# Hydrogen permeation through a wall: from surface-limited to diffusion-limited flow

**Conventions.** Concentrations $c$ count dissolved H atoms per volume. The flux $J$ counts atoms per area and time, positive from the gas side (upstream) to the vacuum side (downstream). The wall has thickness $L$ and uniform diffusivity $D$.

**Premises.**

- Steady state, one-dimensional flow, no sources or sinks in the wall.
- Hydrogen at pressure $p$ upstream, zero pressure downstream.
- Equal faces. An oxide enters through the surface coefficient $K$ alone.
- Uptake is dissociative, with a rate proportional to $p$. Release is recombinative: $Kc^2$ molecules leave per area and time, where $c$ is the concentration just inside the face.
- In equilibrium with the gas, Sieverts' law holds: $c=c_s=K_s\sqrt p$.

## Problem 1. The law of one face

Find the net atom flux into a face exposed to pressure $p$.

**Solution.** Let uptake supply $Ap$ atoms per area and time. Each released molecule carries two atoms, so the net inward flux is

$$J_{\rm in}=Ap-2Kc^2 .$$

In equilibrium $J_{\rm in}=0$ and $c^2=K_s^2p$. Hence $A=2KK_s^2$. The coefficients $A$ and $K$ are taken to keep these values away from equilibrium, so

$$J_{\rm in}=2Kc_s^2-2Kc^2,\qquad c_s=K_s\sqrt p .$$

At the vacuum face $p=0$, and the outward flux is $2Kc^2$.

## Problem 2. Two faces and the bulk in series

Let $c_1$ and $c_2$ be the concentrations just inside the upstream and downstream faces. Derive one equation for $u=c_2/c_s$.

**Solution.** In steady state Fick's law gives a linear profile, and the same flux crosses all three stages:

$$J=2Kc_s^2-2Kc_1^2=\frac{D}{L}(c_1-c_2)=2Kc_2^2 .$$

Write $v=c_1/c_s$ and define

$$W=\frac{2KLc_s}{D}.$$

Equating the first and third expressions gives $v^2=1-u^2$. Equating the second and third gives $v-u=Wu^2$, that is $v=u(1+Wu)$. Eliminating $v$,

$$\boxed{\,u^2+u^2(1+Wu)^2=1,\qquad J=2Kc_s^2u^2\,}$$

For $W>0$ the left side rises strictly from 0 without bound as $u$ grows from 0. There is therefore one positive root. Since $v>0$, it satisfies $u<1$.

## Problem 3. Solution in parametric form

The equation is quartic in $u$. Avoid solving it by using the parameter $x=Wu$.

**Solution.** From $v-u=Wu^2$ it follows that

$$x=\frac{v-u}{u}=\frac{c_1-c_2}{c_2},$$

the concentration drop across the bulk relative to the downstream concentration. The boxed equation becomes $u^2[1+(1+x)^2]=1$. With $P=2+2x+x^2$,

$$u=\frac1{\sqrt P},\qquad W=\frac xu=x\sqrt P,\qquad J=\frac{2Kc_s^2}{P}.$$

$W$ rises strictly from 0 to infinity with $x$, so each $W$ belongs to one $x$.

## Problem 4. The two limits and their crossing

Find $J$ for small and large $W$, with the first correction, and the pressure at which the limiting laws cross.

**Solution.** *Small $W$.* Here $x$ is small and $W=\sqrt2\,x$ to leading order. Then $2/P=1-x+\dots$, so

$$J=Kc_s^2\left(1-\frac{W}{\sqrt2}+\dots\right)\;\to\;J_{\rm surf}=KK_s^2\,p .$$

The flux is proportional to $p$ and independent of $L$ and $D$. Both concentrations tend to $c_s/\sqrt2$: the profile is flat.

*Large $W$.* Since $2Kc_s^2=WDc_s/L$,

$$J=\frac{Dc_s}{L}\,Wu^2=\frac{Dc_s}{L}\,\frac{x}{\sqrt P}.$$

Here $x/\sqrt P=1-1/x+\dots$, and $x=\sqrt W$ to leading order. Thus

$$J=\frac{Dc_s}{L}\left(1-\frac1{\sqrt W}+\dots\right)\;\to\;J_{\rm diff}=\frac{DK_s}{L}\sqrt p .$$

The flux is proportional to $\sqrt p$ and independent of $K$. The upstream concentration tends to $c_s$, and $u$ tends to 0.

*Bounds.* For $x>0$, $2/P<1$ and $x/\sqrt P<1$. The flux lies below both limiting laws at every finite positive $W$.

*Crossing.* $J_{\rm surf}=J_{\rm diff}$ requires $KLc_s/D=1$, hence

$$W=2,\qquad p_\times=\left(\frac{D}{KK_sL}\right)^2 .$$

At this pressure the flux is 0.426 times the common value of the two laws.

## Problem 5. The local pressure exponent

Find $n=d\ln J/d\ln p$ at fixed $K$, $K_s$, $D$ and $L$. Then find how $J$ responds to $K$ and $L$ at fixed pressure.

**Solution.** $J\propto p\,u^2$ and $W\propto\sqrt p$, so $d\ln p=2\,d\ln W$ and

$$n=1+\frac{d\ln u}{d\ln W}.$$

From Problem 3,

$$\frac{d\ln u}{dx}=-\frac{1+x}{P},\qquad
\frac{d\ln W}{dx}=\frac1x+\frac{1+x}{P}=\frac{2+3x+2x^2}{xP}.$$

Their ratio gives

$$n=1-\frac{x(1+x)}{2+3x+2x^2}=\frac{2+2x+x^2}{2+3x+2x^2}.$$

Its derivative is

$$\frac{dn}{dx}=-\frac{2+4x+x^2}{(2+3x+2x^2)^2}<0 ,$$

so $n$ falls steadily from 1 at $W\to0$ to $1/2$ at $W\to\infty$.

At fixed $p$, $J\propto Ku^2$ with $W\propto KL$. Therefore

$$\frac{\partial\ln J}{\partial\ln K}=1+2(n-1)=2n-1,\qquad
\frac{\partial\ln J}{\partial\ln L}=-2(1-n).$$

A measured slope $n$ thus fixes, within the model, how strongly surface and thickness control the flux.

## Problem 6. An oxidised steel chamber wall

A wall of thickness 3 mm at 450 K has hydrogen at 0.1 Pa on one side and vacuum on the other. Treat it as a model wall with these assumed parameters:

- diffusivity $D=$ 3 × 10⁻¹³ m²/s,
- recombination coefficient of each oxidised face $K=$ 5 × 10⁻³³ m⁴/s,
- equilibrium concentration 3 × 10²² m⁻³ at a reference pressure of 1 Pa, which fixes $K_s$.

Find the regime, the flux, and the response to a change of oxide or thickness.

**Solution.** *Regime.* Sieverts' law gives $c_s=$ 9.49 × 10²¹ m⁻³. Then

$$W=\frac{2KLc_s}{D}$$

equals 0.949. The crossing pressure is $p_\times=$ 0.444 Pa, above the applied pressure.

*Concentrations.* Solving $x\sqrt P=W$ gives $x=$ 0.521. Hence $u=$ 0.549 downstream and $v=u(1+x)=$ 0.836 upstream.

*Flux.* $J=2Kc_s^2u^2$ is 2.72 × 10¹¹ atoms m⁻² s⁻¹. The limiting laws give

- $J_{\rm surf}=$ 4.50 × 10¹¹ m⁻² s⁻¹, too large by a factor 1.66;
- $J_{\rm diff}=$ 9.49 × 10¹¹ m⁻² s⁻¹, too large by a factor 3.49.

*Gas load.* Two atoms form one molecule. For an ideal gas counted at the wall temperature, the throughput per area is

$$q=\tfrac12Jk_BT,$$

which is 8.44 × 10⁻¹⁰ Pa m³ s⁻¹ per m² of wall.

*Pressure dependence.* The same wall at four pressures:

| $p$ (Pa) | $W$ | $u$ | $J$ (m⁻² s⁻¹) | $n$ |
|---|---|---|---|---|
| 0.001 | 0.0949 | 0.685 | 4.22 × 10⁹ | 0.969 |
| 0.1 | 0.949 | 0.549 | 2.72 × 10¹¹ | 0.807 |
| 10 | 9.49 | 0.270 | 6.57 × 10¹² | 0.600 |
| 1000 | 94.9 | 0.0973 | 8.52 × 10¹³ | 0.528 |

The exponent moves from near 1 towards $1/2$ as $W$ grows.

The pressure dependence of the flux is plotted for this wall together with the two limiting laws, with $L=$ 3 mm, $D$, $K$ and $K_s$ held fixed. The full result approaches $J_{\rm surf}$ at low pressure and $J_{\rm diff}$ at high pressure. It stays below both and bends gradually from one slope to the other around $p_\times=$ 0.444 Pa.

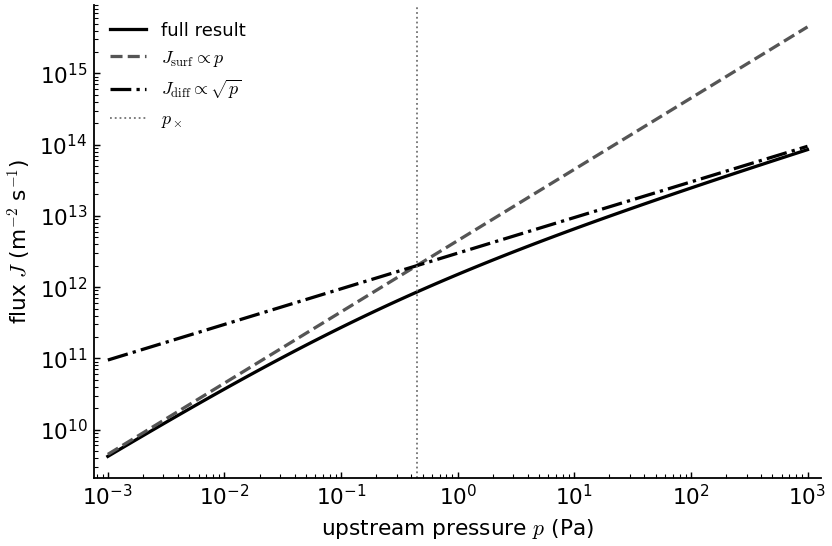

*Oxide or thickness.* At 0.1 Pa the flux varies locally as $K$ to the power 0.614 and as $L$ to the power −0.386. For this model wall, a small fractional cut in $K$ therefore lowers the flux more than an equal fractional increase in $L$.